Dear colleague,

The two pressures between which hydrogen atoms multiply in an H$_2$--O$_2$ furnace fix two ratios of the three rate coefficients behind the window. One growth rate inside the window then fixes their scale. Here is the inversion, with the error of each reading carried through to the coefficients and to a run that can test the model.

\section*{The readings}

The furnace is a hot-wall batch tube at $900\,^{\circ}\mathrm{C}$ and $p=50$ Pa. The feed holds an O$_2$ fraction $x=5\,\%$, and the rest is H$_2$. The readings are made for this exercise, of the kind a kinetic calculation for the tube would yield, and rounded as data are. The calculation follows a trace of H atoms in fresh gas, first at the furnace pressure and then at other pressures with the same temperature, feed and wall.

\begin{itemize}
\item The growth rate at the furnace pressure, $g=d\ln[\mathrm{H}]/dt$, is $46\pm2$ s$^{-1}$.
\item The growth rate vanishes at a lower pressure $p_1=19.6\pm0.8$ Pa.
\item It vanishes again at an upper pressure $p_2=790\pm40$ kPa.
\end{itemize}

The uncertainties are standard deviations, and the three errors are independent. I take $p$, $x$ and the temperature $T$ as exact.

\section*{The model}

Let $n$ be the total number density, with $p=nk_BT$. The reactions are
\begin{equation}
\begin{array}{ll}
\mathrm{H+O_2\to OH+O} & (k_1),\\
\mathrm{O+H_2\to OH+H} & (k_2),\\
\mathrm{OH+H_2\to H_2O+H} & (k_3),\\
\mathrm{H+O_2+M\to HO_2+M} & (k_M).
\end{array}
\end{equation}
The wall removes H at a rate $w$ per atom, independent of $n$. HO$_2$ does not return to the chain, and O and OH are lost through their reactions with H$_2$ alone. Radicals are so dilute that reactions between them drop out and the feed stays unchanged. The coefficient $k_M$ belongs to the gas mixture as a whole.

Write $a=k_1xn$ for branching, $b=k_Mxn^2$ for three-body removal, $\alpha=k_2(1-x)n$ and $\beta=k_3(1-x)n$. The radical densities obey
\begin{equation}
\frac{d}{dt}\left(\begin{array}{c}[\mathrm{H}]\\ {[\mathrm{O}]}\\ {[\mathrm{OH}]}\end{array}\right)
=\left(\begin{array}{ccc}-(a+b+w)&\alpha&\beta\\ a&-\alpha&0\\ a&\alpha&-\beta\end{array}\right)
\left(\begin{array}{c}[\mathrm{H}]\\ {[\mathrm{O}]}\\ {[\mathrm{OH}]}\end{array}\right).
\label{eq:matrix}
\end{equation}
Let O and OH react with H$_2$ fast compared with the other rates. Their densities then follow that of H, with $\alpha[\mathrm{O}]=a[\mathrm{H}]$ and $\beta[\mathrm{OH}]=2a[\mathrm{H}]$. Each branching event consumes one H and returns three, so the net gain is two:
\begin{equation}
g(n)=2k_1xn-k_Mxn^2-w .
\label{eq:growth}
\end{equation}

The sign of the growth does not need the fast steps. The determinant of the matrix in (\ref{eq:matrix}) is $\alpha\beta(2a-b-w)$. If it is positive, the characteristic polynomial $\det(\lambda-A)$ of this matrix $A$ is negative at $\lambda=0$ and positive at large $\lambda$, so a positive eigenvalue exists. If it is negative, order the species as OH, O, H. The leading principal minors of $-A$ are then $\beta$, $\alpha\beta$ and $-\det A$, all positive. Since the off-diagonal elements of $-A$ are not positive, it is a nonsingular M-matrix, and every mode decays. The two limiting pressures therefore rest on fewer premises than the growth rate does.

\section*{The window}

Setting $g(n)=0$ in (\ref{eq:growth}) gives a quadratic equation with roots
\begin{equation}
n_{1,2}=\frac{k_1\mp\sqrt{k_1^2-k_Mw/x}}{k_M}.
\label{eq:window}
\end{equation}
The coefficient of $n^2$ in $g$ is negative, so radicals multiply for $n_1<n<n_2$. The window exists if $x>k_Mw/k_1^2$. Outside the window the wall and the three-body step together remove H faster than branching supplies it. Their rates $w$ and $k_Mxn^2$ are equal at $n=\sqrt{w/(k_Mx)}=\sqrt{n_1n_2}$, which lies between the roots. The wall is therefore the larger loss below $n_1$, and the three-body step is the larger loss above $n_2$.

\section*{From readings to coefficients}

The sum and the product of the roots are
\begin{equation}
n_1+n_2=\frac{2k_1}{k_M},\qquad n_1n_2=\frac{w}{k_Mx}.
\label{eq:vieta}
\end{equation}
With them the growth rate factorizes:
\begin{equation}
g=k_Mx\,(n-n_1)(n_2-n).
\end{equation}
This gives $k_M$, and (\ref{eq:vieta}) gives the other two coefficients. In terms of the pressures you read,
\begin{equation}
k_M=\frac{g\,(k_BT)^2}{x(p-p_1)(p_2-p)},
\label{eq:km}
\end{equation}
\begin{equation}
k_1=\frac{g\,k_BT\,(p_1+p_2)}{2x(p-p_1)(p_2-p)},
\label{eq:k1}
\end{equation}
\begin{equation}
w=\frac{g\,p_1p_2}{(p-p_1)(p_2-p)}.
\label{eq:w}
\end{equation}
The readings yield
\begin{equation}
k_1=2.45 \times 10^{-13}\ \mathrm{cm^3\,s^{-1}},
\end{equation}
\begin{equation}
k_M=1.01 \times 10^{-32}\ \mathrm{cm^6\,s^{-1}},
\end{equation}
\begin{equation}
w=29.7\ \mathrm{s^{-1}}.
\end{equation}
Put back into (\ref{eq:window}), these values return both limiting pressures.

The plot below shows the net gain from branching and the total loss, both per H atom, against pressure for these coefficients, with the temperature held at $900\,^{\circ}\mathrm{C}$ and the O$_2$ fraction at $5\,\%$. The gain exceeds the loss only between $p_1$ and $p_2$. The loss curve is flat at the lower crossing, where the wall dominates, and rises as the square of the pressure at the upper one, where the three-body step does.

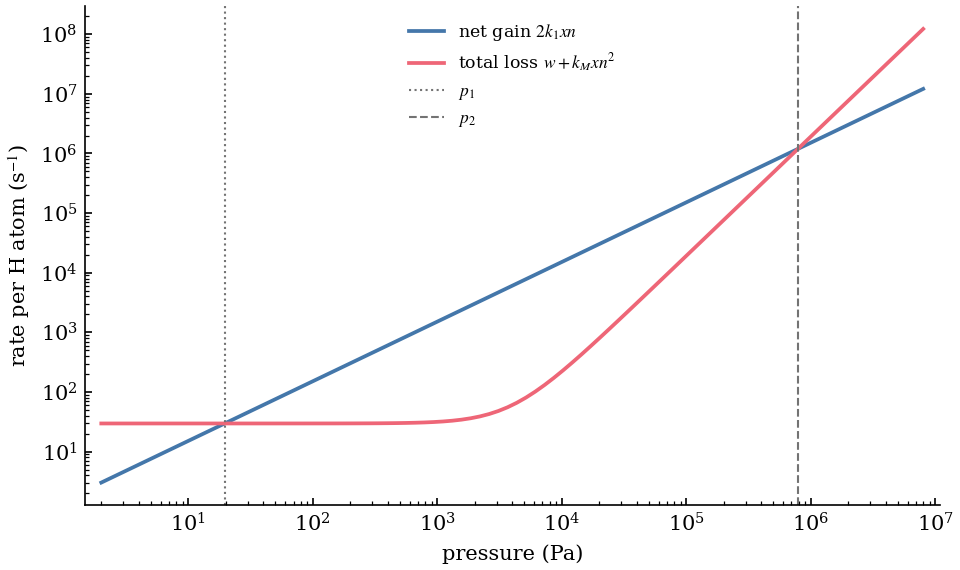

All three readings are needed. Suppose you had $g$ and $p_1$ alone. For any trial value $p_2>p$, equations (\ref{eq:km})--(\ref{eq:w}) supply three positive coefficients that reproduce both readings, so $k_M$ stays undetermined. The wall loss fares better. In the limit $p_2\to\infty$ it becomes $gp_1/(p-p_1)$, and the measured $p_2$ raises it above this limit by the fraction $p/(p_2-p)$, which is $0.0063\,\%$.

\section*{How the errors carry through}

Take the logarithm of (\ref{eq:w}) and differentiate. The terms in $p_1$ are $\ln p_1-\ln(p-p_1)$, whose derivative with respect to $\ln p_1$ is $1+p_1/(p-p_1)=p/(p-p_1)$. The same steps for the other terms and coefficients give, to first order in the errors,
\begin{equation}
\frac{\delta w}{w}=\frac{\delta g}{g}+\frac{p}{p-p_1}\frac{\delta p_1}{p_1}-\frac{p}{p_2-p}\frac{\delta p_2}{p_2},
\label{eq:dw}
\end{equation}
\begin{equation}
\frac{\delta k_1}{k_1}=\frac{\delta g}{g}+\frac{p_1(p+p_2)}{(p_1+p_2)(p-p_1)}\frac{\delta p_1}{p_1}-\frac{p_2(p+p_1)}{(p_1+p_2)(p_2-p)}\frac{\delta p_2}{p_2},
\end{equation}
\begin{equation}
\frac{\delta k_M}{k_M}=\frac{\delta g}{g}+\frac{p_1}{p-p_1}\frac{\delta p_1}{p_1}-\frac{p_2}{p_2-p}\frac{\delta p_2}{p_2}.
\end{equation}
Because the readings are independent, the squares of the terms add. The relative standard deviations are:

\begin{center}
\begin{tabular}{lc}
quantity & relative error (\%)\\
\hline
$g$ (read) & 4.3\\
$p_1$ (read) & 4.1\\
$p_2$ (read) & 5.1\\
$k_1$ (inferred) & 5.1\\
$k_M$ (inferred) & 7.2\\
$w$ (inferred) & 8.0
\end{tabular}
\end{center}

For $w$ the largest contribution comes from the lower limit, whose relative error is multiplied by $p/(p-p_1)=1.64$. This factor diverges as $p$ approaches $p_1$ and falls as $p$ rises. For $k_M$ the largest contribution comes from the upper limit.

The linear step can be checked on the term that matters most for $w$. Raising $p_1$ by one standard deviation in (\ref{eq:w}) increases $w$ by $6.89\,\%$, while the linear term in (\ref{eq:dw}) gives $6.71\,\%$.

\section*{Why the errors must travel together}

The inferred coefficients share their readings, so their errors are correlated. Between $\ln k_1$ and $\ln w$ the correlation coefficient is $0.90$. This matters as soon as you predict something from them. Take the smallest O$_2$ fraction $x_c$ at which H multiplies at the furnace pressure, with $w$ and $k_M$ unchanged when the feed changes. From (\ref{eq:growth}) and (\ref{eq:vieta}),
\begin{equation}
x_c=\frac{w}{n(2k_1-k_Mn)}=x\,\frac{p_1p_2}{p\,(p_1+p_2-p)}.
\label{eq:xc}
\end{equation}
The growth rate has cancelled, and its error with it:
\begin{equation}
\frac{\delta x_c}{x_c}=\frac{p_2-p}{p_1+p_2-p}\frac{\delta p_1}{p_1}-\frac{p-p_1}{p_1+p_2-p}\frac{\delta p_2}{p_2}.
\end{equation}
The result is $x_c=1.96\,\%$ with a relative error of $4.1\,\%$. Had you combined the tabulated errors of $k_1$, $k_M$ and $w$ as if they were independent, you would have found $9.5\,\%$. Please store the readings, or the full covariance matrix, along with the coefficients.

\section*{A run that tests the wall premise}

Three readings and three coefficients leave nothing over to test the model. A fourth reading does. Keep the furnace pressure and halve the O$_2$ fraction. Equation (\ref{eq:growth}) is linear in $x$ at fixed $n$, so the new growth rate is
\begin{equation}
g'=\frac{g+w}{2}-w=\frac{g-w}{2}=8.2\ \mathrm{s^{-1}}.
\end{equation}
Since $w/g$ depends on the pressures alone, the standard deviation $\sigma'$ of this prediction follows from
\begin{equation}
\sigma'^2=\left(g'\frac{\sigma_g}{g}\right)^2+\frac{w^2}{4}\left[\left(\frac{p}{p-p_1}\frac{\sigma_1}{p_1}\right)^2+\left(\frac{p}{p_2-p}\frac{\sigma_2}{p_2}\right)^2\right],
\end{equation}
where $\sigma_g$, $\sigma_1$ and $\sigma_2$ are the standard deviations of the readings. It is $1.1$ s$^{-1}$.

Now replace the premise on the wall by a rival one, $w=D/n$ with constant $D$, and fit the same three readings. The conditions at the two limits become $D=xn_i^2(2k_1-k_Mn_i)$ for $i=1,2$. Equating them gives
\begin{equation}
\frac{2k_1}{k_M}=\frac{n_1^2+n_1n_2+n_2^2}{n_1+n_2},
\end{equation}
and the smallest fraction at the furnace pressure changes to
\begin{equation}
\tilde x_c=x\,\frac{p_1^2p_2^2}{p^2\,[\,p_1^2+p_1p_2+p_2^2-p(p_1+p_2)\,]}=0.768\,\%.
\end{equation}
At fixed $n$ the growth rate is still linear in the O$_2$ fraction, and it vanishes at $\tilde x_c$. The line through this zero and the reading $g$ at $x$ gives, at half the fraction,
\begin{equation}
\tilde g'=g\,\frac{x/2-\tilde x_c}{x-\tilde x_c}=19\ \mathrm{s^{-1}}.
\end{equation}
This lies more than three standard deviations $\sigma'$ above the prediction for constant $w$. One run at half the O$_2$ fraction can therefore tell the two wall laws apart, provided its own error is small compared with the gap of $11$ s$^{-1}$.

With kind regards,

your colleague in theory